Dear colleague,

The rate at which the core of your silicon wire shrinks during oxidation follows from a model with two sites and three links. For a core of radius a inside an oxide of outer radius b, the recession speed u = −da/dt is

u = (C*/N_s)/W,   W = 1/k + a/(hb) + (a/D) ln(b/a).   (1)

Here C* is the concentration of dissolved oxidant in oxide that is in equilibrium with the gas. The coefficient k is the rate constant of the reaction at the core, h is the transfer coefficient at the outer surface, and D is the diffusivity of the oxidant in the oxide. N_s is the number of oxidant molecules consumed per unit volume of silicon. For steam I take the reaction Si + 2H₂O → SiO₂ + 2H₂, so N_s is twice the number density n_Si of silicon atoms.

My premises, which set the range of validity of all that follows, are these. The wire is a long circular cylinder with a concentric oxide, and transport is radial. The oxidant enters at a flux h(C* − C_o) per unit outer area, where C_o is its concentration just inside the outer surface. It crosses the oxide by Fick's law and reacts at a flux kC_i per unit core area, where C_i is its concentration next to the core. The hydrogen leaves without affecting any rate. The coefficients k, h, D and C* are constants, independent of crystal orientation, radius and stress. Transport is quasi-steady: at each instant I use the steady concentration for the present a and b, and I leave out both the storage of oxidant and its carriage by the moving oxide. The oxide is incompressible and flows radially, and each volume of silicon turns into Ω volumes of oxide, with Ω > 1.

The model has one site at the outer surface, with concentration C_o, and one at the core, with concentration C_i. One link joins the gas to the outer site, a second joins the two sites, and a third joins the inner site to a sink of zero concentration, which stands for the reaction. Two sites are the fewest that give each of the three processes a link of its own. I count currents per unit length of wire and positive inward, and each link carries its conductance times the concentration drop across it. Multiplying the two surface fluxes by their circumferences gives the conductances of the end links,

g_h = 2πbh,   g_k = 2πak.   (2)

The middle link is fixed by a scaling argument. Steady diffusion is linear, so an annulus has a resistance ρ, the concentration drop divided by the current. The product Dρ is dimensionless and must therefore be a function f(b/a) of the ratio of the radii. Cut the annulus at any intermediate radius r. The same current crosses both parts and their drops add, so f(b/a) = f(r/a) + f(b/r). The continuous solutions of this equation are multiples of the logarithm. A thin shell of width w acts as a slab of breadth 2πa, with Dρ → w/(2πa), while ln(1 + w/a) → w/a. The multiple is thus 1/(2π), and

g_D = 2πD/ln(b/a).   (3)

With no storage, what enters each site also leaves it:

g_h(C* − C_o) = g_D(C_o − C_i),
g_D(C_o − C_i) = g_k C_i.   (4)

These two linear equations have the determinant Δ = g_h g_D + g_h g_k + g_D g_k. It is positive, so the solution is unique:

C_o = C* g_h(g_D + g_k)/Δ,   C_i = C* g_h g_D/Δ.   (5)

The current into the sink is

J = g_k C_i = C*/(1/g_h + 1/g_D + 1/g_k) = 2πa C*/W,   (6)

where the last step uses (2) and (3). This current consumes silicon. The core has a volume πa² per unit length, so J = −N_s d(πa²)/dt = 2πa N_s u. Equating this to (6) gives (1).

You can now read each term of W as the resistance of one link, referred to unit area of the core. The reaction takes place on that area and contributes 1/k. The gas enters through an area larger by b/a, so its term 1/h is reduced by a/b. The oxide acts as a flat layer of thickness a ln(b/a). Since one current passes through all three links, each term divided by W is the fraction of C* that is dropped across its link. In particular,

C_i = C*/(kW),   C_o = C*[1 − a/(hbW)].   (7)

The general statement concerns a continuous concentration C(r) between a and b. With a prime for d/dr, the same premises give

(rC′)′ = 0,   DC′(a) = kC(a),   DC′(b) = h[C* − C(b)].   (8)

The first equation makes rC′ constant, and the condition at the core fixes that constant as akC(a)/D. One more integration gives

C(r) = C(a)[1 + (ka/D) ln(r/a)].   (9)

Inserting (9) in the outer condition yields C* = C(a)[1 + (ka/D) ln(b/a) + ka/(hb)], which is C* = kW C(a). Hence C(a) and C(b) equal the site values (7), and the speed kC(a)/N_s is again (1). This proves that the two-site model reproduces the continuous quasi-steady problem exactly, for every b > a and all positive k, h and D. What the continuous solution adds is the logarithmic profile between the sites, which passes through the mean of C_i and C_o at r = √(ab).

For numbers I take your starting radii, a₀ = 30 nm and b₀ = 60 nm, in steam at 10 atm and 900 °C. The material parameters are assumed round values for a model wire at that temperature, so the results belong to the model and are not data on silicon. I assume k = 10⁻⁵ cm/s, D = 4 × 10⁻¹⁰ cm²/s, h = 1 cm/s, n_Si = 5 × 10²² cm⁻³ and Ω = 2.25. I also assume Henry's law, with a solubility of 3 × 10¹⁹ cm⁻³ at 1 atm. The temperature enters through these assumed values, and the pressure through C*, to which u is proportional. They give C* = 3.00 × 10²⁰ cm⁻³ and N_s = 1.00 × 10²³ cm⁻³. At the starting radii the links are as follows.

Link | conductance (cm²/s) | term of W (s/cm) | fraction of C* dropped
gas to outer site | 3.77 × 10⁻⁵ | 0.500 | 4.75 × 10⁻⁶
oxide | 3.63 × 10⁻⁹ | 5200 | 0.0494
reaction | 1.88 × 10⁻¹⁰ | 1.00 × 10⁵ | 0.951

The two-site solution (5) gives C_i = 0.9506 C*. The current is J = 5.38 × 10¹⁰ molecules per second and per centimetre of wire, and J/(2πa₀N_s) = 0.2852 nm/s. The general formula (1), with W = 1.052 × 10⁵ s/cm, gives the same 0.2852 nm/s. The reaction is the largest of the three resistances. It exceeds that of the oxide because the length D/k = 400 nm exceeds the equivalent thickness a₀ ln(b₀/a₀) = 20.8 nm.

To follow the wire in time we need b as a function of a. The gain in oxide cross-section is Ω times the loss in core cross-section, so (b² − a²) − (b₀² − a₀²) = Ω(a₀² − a²). With m = Ω − 1 this reads

b² + m a² = b₀² + m a₀² = b_f²,   (10)

where b_f = 68.7 nm is the outer radius when the core is gone. Differentiation gives db/da = −ma/b. By (1), the time taken to reach the radius a is N_s/C* times the integral of W from a to a₀. The gas term integrates at once, because a/b = −(1/m) db/da. For the oxide term define

G(a) = a² ln(a/b_f) + (b²/m) ln(b/b_f),   (11)

with b taken from (10). In dG/da the terms without a logarithm are a and −a, which cancel and leave dG/da = −2a ln(b/a). Therefore

t(a) = (N_s/C*) { (a₀ − a)/k + (b − b₀)/(mh) + [G(a) − G(a₀)]/(2D) }.   (12)

I keep the same premises down to a = 0, where G vanishes. Equations (10), (12) and (1) then give this history for the model wire.

a (nm) | b (nm) | t (s) | u (nm/s)
30 | 60.0 | 0 | 0.2852
25 | 62.8 | 17.6 | 0.2837
20 | 65.0 | 35.2 | 0.2833
10 | 67.8 | 70.4 | 0.2863
0 | 68.7 | 104.7 | 0.3000

Of the final time, the reaction term supplies 100 s, the oxide term 4.74 s and the gas term 2.33 × 10⁻⁴ s.

The speed in this table first falls and then rises, although the oxide thickens throughout. The cause is the equivalent thickness a ln(b/a), whose derivative with respect to a is ln(b/a) − b_f²/b². This derivative decreases steadily as a increases, so the equivalent thickness has a single maximum, here 23.6 nm at a = 20.9 nm. At smaller radii the shrinking of the core area outweighs the growth of the logarithm. As a → 0 both the oxide term and the gas term of W vanish, and u tends to kC*/N_s.

The two effects that I left out of the transport can be evaluated on this solution. Incompressible oxide moves outward at the speed v = mau/r, so it carries an oxidant current 2πr v C = m(C/N_s)J. Because C does not exceed C*, this is at most a fraction mC*/N_s = 0.375 % of J. The oxidant stored per unit length lies between zero and πb_f²C* at all times. Its change over the whole run is therefore at most a fraction C*b_f²/(N_s a₀²) = 1.57 % of the amount πa₀²N_s that the core consumes.

For comparison with a flat sample, hold the oxide thickness x = b − a fixed and let a grow without bound. Then a/b → 1 and a ln(1 + x/a) → x, so (1) becomes

u_flat = (C*/N_s)/(1/k + 1/h + x/D).   (13)

A flat oxide thickens at Ωu_flat. This is the Deal–Grove law dx/dt = B/(A + 2x), with A = 2D(1/k + 1/h) and B = 2DC*/N₁. The density N₁ = N_s/Ω counts oxidant molecules per unit volume of oxide, so putting N₁ in place of N_s in (1) would overstate the recession by the factor Ω.

At equal oxide thickness and equal coefficients, (1) and (13) give

(C*/N_s)(1/u_flat − 1/u) = (1 − a/b)/h + [b − a − a ln(b/a)]/D.   (14)

Both terms on the right are positive, since a < b and ln(b/a) < b/a − 1. Under my premises a convex core thus recedes faster than a flat surface beneath the same thickness of oxide. For x = 30 nm the flat speed is 0.2791 nm/s, and the model wire at its starting radii is faster by 2.2 %.

The comparison (14) holds at every stage of the oxidation, so I plot u and u_flat against the core radius, with b taken from (10), x = b − a and the same assumed coefficients. The run goes from right to left, starting at a₀ = 30 nm, and the flat speed falls steadily as the oxide thickens. The speed of the wire stays above it, passes through a shallow minimum near a = 20.9 nm and then rises toward kC*/N_s = 0.300 nm/s.

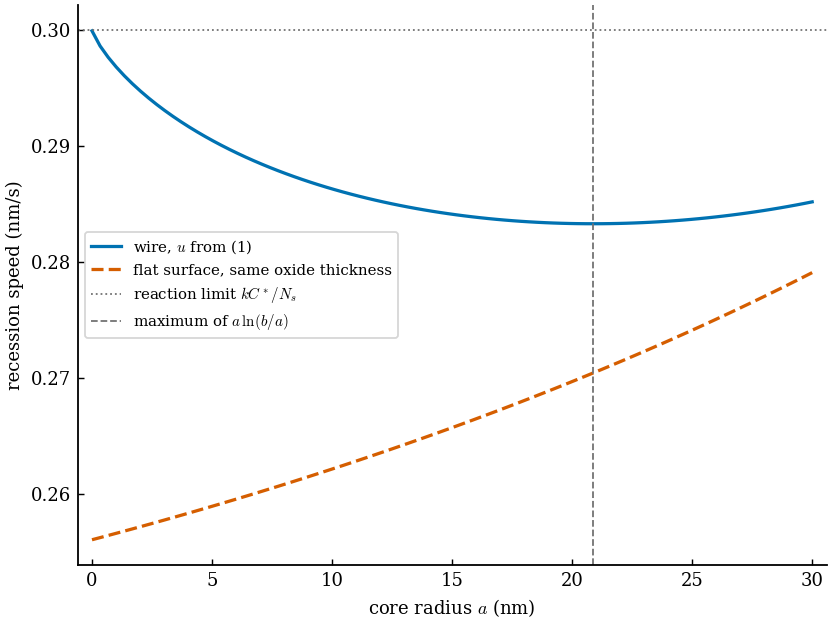

The thickness carries a further geometric factor. By (10) the outer surface advances at db/dt = m(a/b)u, so

dx/dt = (1 + ma/b)u.   (15)

The factor 1 + ma/b is smaller than its flat value Ω, because the added volume is spread around a longer circumference. At the starting radii it is 1.625, against Ω = 2.25. The oxide on the model wire therefore thickens at 0.463 nm/s and the flat oxide at 0.628 nm/s, a ratio of 0.738. The core recedes faster than the flat surface while its oxide thickens more slowly, and no coefficient here depends on stress.

If you find slower thickening on the wire than on a flat sample, that finding alone does not establish that stress has slowed the reaction or the diffusion. The core radius gives a sharper test. If the core recedes more slowly than a flat silicon surface under the same oxide thickness, then by (14) either the two samples differ in k, h, D or C*, or at least one of the premises above fails for the wire or for the flat sample.